# The birthday limit of a single-error-correcting memory

A memory that corrects one error per word tolerates faulty cells as long as no two of them share a word. Its yield is the probability that randomly placed faults all fall into different bins, so the calculation depends on what is taken as a bin. The first attempt below is **wrong**: it takes the bits as the bins. Small test cases expose the slip, and the mended derivation gives the yield, its range of validity and the number of faults that a die can be allowed to carry.

## Model and premises

The model is a ferroelectric memory with one cell per bit, organised in $W$ words of $n$ = 38 bits. We assume $W$ = 262144 words, and we assume that each word consists of 32 data bits and 6 check bits. The array has

$$N = nW$$

cells, here 9.96 × 10⁶. The check bits form 64 syndromes, enough to label the 39 cases made up of "no error" and one error in each position. A shortened Hamming code therefore corrects any single wrong bit in a word. All numbers below belong to this model system.

The premises are:

1. A die carries $F$ single-cell faults. Each lands on any of the $N$ cells with equal probability, independently of the others.
2. A fault in a check cell counts in the same way as a fault in a data cell.
3. A die passes if no word receives more than one fault. Two faults in one word count as a failure even if they hit the same cell. A later section removes this simplification.
4. There are no spare rows or columns, and the decoder and the other peripheral circuits are free of faults.

The yield $Y$ is the probability of passing at a given $F$. The fault budget for a target yield is the largest $F$ that meets the target.

## The wrong attempt

**The reasoning in this section is wrong, and so are its results.** Its equations carry the letter W.

**Step 1.** Faults sit in cells, and there are $N$ cells. Take the number of bins to be $N$.

**Step 2.** The code corrects one error, so the die passes if no bin receives two faults. When $k$ faults occupy $k$ different bins, the next one avoids them with probability $1-k/N$.

**Step 3.** Multiply these probabilities for all the faults:

$$Y_{\text{wrong}}=\prod_{k=0}^{F-1}\left(1-\frac{k}{N}\right). \tag{W1}$$

**Step 4.** Take the logarithm, replace $\ln(1-k/N)$ by $-k/N$, and use $\sum_{k=0}^{F-1}k=F(F-1)/2$:

$$Y_{\text{wrong}}\approx\exp\left[-\frac{F(F-1)}{2N}\right]. \tag{W2}$$

**Step 5.** Set the yield to $1/2$ and replace $F(F-1)$ by $F^2$:

$$F_{1/2,\text{wrong}}\approx\sqrt{2N\ln 2}. \tag{W3}$$

For the model memory, the wrong conclusion is that half of the dies still pass with about 3716 faults each. For dies with 500 faults the attempt predicts a yield of 0.988.

## The symptom

Equation (W1) gives a yield of 1 for zero faults and for one fault, and it falls as faults are added. The correct yield has the same properties, so these checks cannot reveal the slip. A useful test needs a case whose answer is known without a formula and depends on the word structure.

**One word, two faults.** Shrink the memory to a single word, so that $W=1$ and $N=n$. Two faults must then share that word, and by premise 3 the yield is zero. Equation (W1) gives

$$Y_{\text{wrong}}=1-\frac{1}{n},$$

which is 0.974 for the word length of the model. The formula claims that a code built to correct one error survives two faults in most cases. Forgiving two hits on the same cell does not rescue it. That event has probability $1/n$, or 0.026, and (W1) has assigned the pass to precisely the other outcomes, in which two different cells are bad.

**More faults than words.** With $F=W+1$, the pigeonhole principle forces two faults into some word, and the yield is zero for any size of memory. Every factor of (W1) is positive up to $F=N$, so the attempt lets dies pass with more faults than there are words.

**No dependence on the word length.** Keep $N$ fixed and regroup the cells. If the whole array is one word, the second fault ends the die. If the array is two equal words, the second fault lands in the other word with probability $1/2$. Equation (W1) assigns the same yield, $1-1/N$, to both arrangements.

The third test locates the trouble. The code acts on words, yet the result contains the total cell count and nothing about how the cells are grouped. The word structure was lost before the algebra began.

## The faulty line

The faulty line is Step 1, "take the number of bins to be $N$". Steps 2 to 5 work correctly with the bins they were given.

A bin has to be the unit within which two faults cause a failure. A first fault uses up the correcting power of its whole word, so all $n$ cells of that word become dangerous. The probability that a second fault lands among them is

$$\frac{n}{N}=\frac{1}{W},$$

whereas the attempt used $1/N$. Counting in cells is legitimate, provided that each earlier fault blocks $n$ cells. The factor in Step 2 should have been

$$1-\frac{nk}{N}=1-\frac{k}{W}.$$

Equation (W1) answers a different question: it is the probability that no *cell* is hit twice. Among the ways in which two faults can share a word, it counts the fraction $1/n$ in which they also share a cell. Those leave one bad cell, which the code can correct. It misses every pair that puts two different bad cells into a word.

## The mended derivation

### The product over faults

By premise 1, each fault falls into any given word with probability $1/W$, independently of the others. Place the faults one after another. If the first $k$ occupy $k$ different words, then $W-k$ words are still clean, and the next fault finds one of them with probability $1-k/W$. The chain rule of conditional probability gives the birthday product

$$Y=\prod_{k=0}^{F-1}\left(1-\frac{k}{W}\right),\qquad 1\le F\le W. \tag{1}$$

For $F>W$ the product acquires the factor with $k=W$, which is zero. Equation (1) thus passes all three tests: it vanishes for two faults in one word, it vanishes for more faults than words, and it gives $1/2$ for two faults in two words.

### The exponential form and its range

For $0\le x<1$,

$$-\ln(1-x)=x+\frac{x^2}{2}+\frac{x^3}{3}+\dots$$

No term is negative, so stopping after the second gives a lower bound. Replacing each denominator from the third term onward by 2 and summing the geometric series gives an upper bound:

$$x+\frac{x^2}{2}\le-\ln(1-x)\le x+\frac{x^2}{2(1-x)}. \tag{2}$$

Put $x=k/W$ and sum from $k=0$ to $F-1$. The two sums that appear are

$$A=\sum_{k=0}^{F-1}\frac{k}{W}=\frac{F(F-1)}{2W},\qquad B=\sum_{k=0}^{F-1}\frac{k^2}{2W^2}=\frac{F(F-1)(2F-1)}{12W^2}. \tag{3}$$

Since $x$ is at most $(F-1)/W$, the yield can be written with a bounded remainder $R$:

$$Y=e^{-A-R},\qquad B\le R\le\frac{B}{1-(F-1)/W}. \tag{4}$$

Now $B<F^3/(6W^2)$. If $F\ll W^{2/3}$, both $B$ and $F/W$ are much smaller than 1, and so is $R$. The result is

$$\boxed{Y\approx\exp\left[-\frac{F(F-1)}{2W}\right],\qquad F\ll W^{2/3}.} \tag{5}$$

The ratio of (5) to the product (1) is $e^{R}$. Because $R$ is not negative, the exponential is an upper bound on the yield, and (4) says by how much it can be high.

The exponent has a direct meaning. There are $F(F-1)/2$ pairs of faults, and each pair shares a word with probability $1/W$. Hence $A$ is the expected number of pairs that share a word. The number of pairs grows as the square of the number of faults, which is why the yield falls while nearly all words are still clean.

### The fault budget and the half-yield point

For a target yield $Y_0$, Eq. (5) gives the quadratic equation $F(F-1)=2W\ln(1/Y_0)$. Its positive root is

$$F=\frac12+\sqrt{\frac14+2W\ln\frac{1}{Y_0}}, \tag{6}$$

which is rounded down to give a whole number of faults. For $Y_0=1/2$ and large $W$, the square root dominates:

$$\boxed{F_{1/2}\approx\sqrt{2W\ln 2}.} \tag{7}$$

This point has to lie within the range of (5). It grows as $W^{1/2}$, more slowly than $W^{2/3}$, and inserting it into (3) gives, for large $W$,

$$B\approx\frac{(2\ln 2)^{3/2}}{6\sqrt{W}}.$$

The remainder at half yield therefore tends to zero as the memory grows. In the model this expression equals 5.31 × 10⁻⁴, and Eq. (7) gives $F_{1/2}\approx$ 602.8. The product (1) confirms the crossing: it is 0.5001 at 603 faults and 0.4990 at 604 faults.

### Faults known to be in different cells

Premise 3 rejects a word that is hit twice in the same cell. If $F$ instead counts the distinct bad cells of a die, such double hits are excluded from the start. Let all sets of $F$ different cells be equally likely. After $k$ faults in $k$ different words, $N-k$ cells remain available, and $N-nk$ of them lie in clean words. The yield is

$$Y_{\text{d}}=\prod_{k=0}^{F-1}\frac{N-nk}{N-k}=\prod_{k=0}^{F-1}\frac{1-k/W}{1-k/N}=\frac{Y}{Y_{\text{wrong}}}. \tag{8}$$

The wrong product has a proper role here. Equation (8) is the conditional probability that no word is hit twice, given that no cell is hit twice, and (W1) is the probability of that condition.

Apply (4) to the numerator, and to the denominator with $N$ in place of $W$. The function $-\ln(1-x)-x$ increases with $x$, so the remainder of the denominator is no larger than that of the numerator. Their difference lies between 0 and $R$. In the same range $F\ll W^{2/3}$,

$$Y_{\text{d}}\approx\exp\left[-\frac{n-1}{n}\,\frac{F(F-1)}{2W}\right],\qquad F_{1/2,\text{d}}\approx\sqrt{\frac{2nW\ln 2}{n-1}}. \tag{9}$$

For the model's word length, the half-yield count rises by 1.3 percent, to 610.9. The bins are still the words. The cell count enters through the factor $(n-1)/n$, the share of same-word pairs that occupy two different cells.

### A check that counts word by word

A second route avoids placing faults one after another. Replace premise 1 by the premise that each cell is bad independently with probability $p$, so that the number of bad cells is random with mean $\lambda=Np$. A word passes if it has no bad cell or one bad cell, and the words are independent:

$$Y_p=\left[(1-p)^n+np(1-p)^{n-1}\right]^W.$$

The bracket equals $(1-p)^{n-1}[1+(n-1)p]$. Expanding its logarithm for $np\ll1$, the terms linear in $p$ cancel and leave

$$\ln Y_p=-\frac{n(n-1)}{2}Wp^2+\frac{n(n-1)(n-2)}{3}Wp^3+\dots \tag{10}$$

The cubic term is smaller than $\lambda^3/(3W^2)$, so the quadratic term suffices for $\lambda\ll W^{2/3}$. With $p=\lambda/(nW)$, it becomes

$$\ln Y_p\approx-\frac{n-1}{n}\,\frac{\lambda^2}{2W}.$$

This is the exponent of (9), with $\lambda^2$ in place of $F(F-1)$. A calculation that starts from individual cells thus arrives at the number of words in the denominator as well. Half yield is reached at $p\approx\sqrt{2\ln 2/[n(n-1)W]}$, which is 6.13 × 10⁻⁵ in the model.

## The size of the error

### Yield at a given fault count

Since $N=nW$, the exponent in (W2) is $A/n$ where it should be $A$. Within the range of the exponential forms,

$$Y_{\text{wrong}}\approx Y^{1/n},\qquad Y\approx Y_{\text{wrong}}^{\,n}. \tag{11}$$

The table gives the yields of the model memory, for which $W^{2/3}$ is 4096.

| Faults $F$ | Wrong, Eq. (W1) | Product, Eq. (1) | Exponential, Eq. (5) | Distinct cells, Eq. (8) |
|---|---|---|---|---|
| 100 | 0.9995 | 0.9813 | 0.9813 | 0.9818 |
| 500 | 0.9876 | 0.6211 | 0.6213 | 0.6290 |
| 1000 | 0.9511 | 0.1484 | 0.1488 | 0.1560 |
| 1500 | 0.8933 | 0.0136 | 0.0137 | 0.0152 |

The exponential exceeds the product by less than 1 percent of its value in every row. The largest excess, in the last row, is 0.82 percent. In that same row the wrong formula overstates the yield by a factor of 65.6.

At high yield the error is best read from the loss $1-Y$. For $A\ll1$ the loss is about $A$, while the attempt gives about $A/n$, so the ratio of the two approaches $n$ = 38. At 500 faults the attempt predicts a loss of 1.24 percent, and the model loses 37.9 percent of its dies, 30.4 times as many.

### Fault budget at a given yield

Dividing (W3) by (7) gives

$$\frac{F_{1/2,\text{wrong}}}{F_{1/2}}=\sqrt{n}, \tag{12}$$

which is 6.16 for 38-bit words. The number of words cancels, so a larger memory does not reduce the error. Measured against the distinct-cell result (9), the ratio is $\sqrt{n-1}$, or 6.08. The treatment of double hits on one cell thus changes the size of the error by less than 2 percent.

The yield of the model memory, with $W$ = 262144 words of $n$ = 38 bits, is plotted against the number of faults on a logarithmic axis. The product (1) and the distinct-cell result (8) nearly coincide, and the product falls to $1/2$ at about 603 faults. The wrong formula (W1) has almost the same shape but is shifted to the right by the factor $\sqrt{n}$, so it reaches half yield only at about 3716 faults, where practically no die passes.

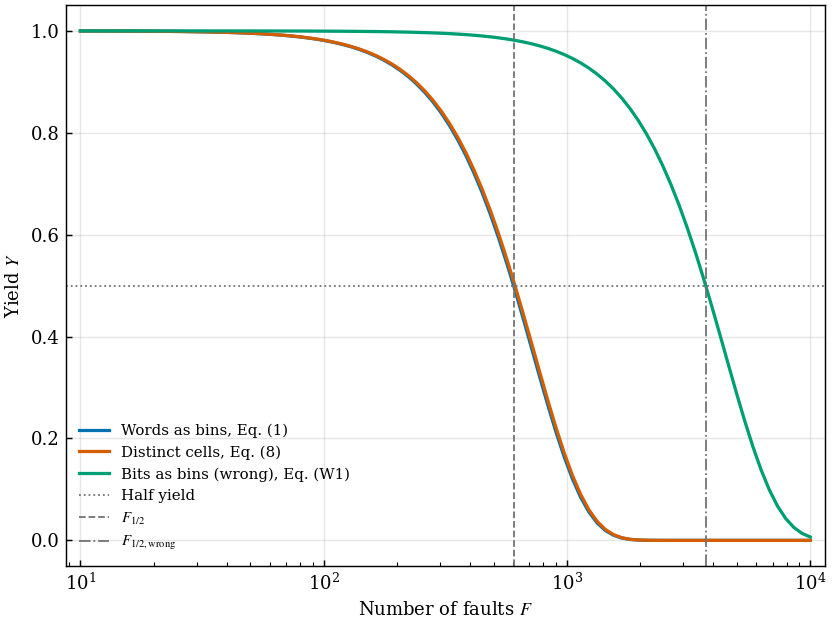

Suppose that a fault specification is set from the wrong formula, which amounts to using (6) with $N$ in place of $W$. By (11), dies that sit at this limit yield about $Y_0^{\,n}$ instead of $Y_0$.

| Target $Y_0$ | Correct budget | Wrong budget | Estimate $Y_0^{\,n}$ | Yield from Eq. (1) at the wrong budget |
|---|---|---|---|---|
| 0.99 | 73 | 447 | 0.683 | 0.684 |
| 0.9 | 235 | 1449 | 0.0182 | 0.0181 |
| 0.5 | 603 | 3716 | 3.64 × 10⁻¹² | 3.24 × 10⁻¹² |

Each correct budget meets its target when inserted into the product (1). In the last row the wrong budget is 0.91 times $W^{2/3}$, outside the range of (5). The remainder there is $R$ = 0.125, and the product lies below the estimate $Y_0^{\,n}$.

### Tolerable fraction of bad cells

Dividing (7) by the number of cells expresses the birthday limit as a fault fraction:

$$\frac{F_{1/2}}{N}\approx\frac{1}{n}\sqrt{\frac{2\ln 2}{W}}. \tag{13}$$

At a fixed word length, four times as many words tolerate twice as many faults, but half the fraction of bad cells. The model memory falls to half yield at 60.5 faults per million cells, when about 0.23 percent of its words contain a fault. The attempt that took bits for bins would have allowed 373 faults per million cells.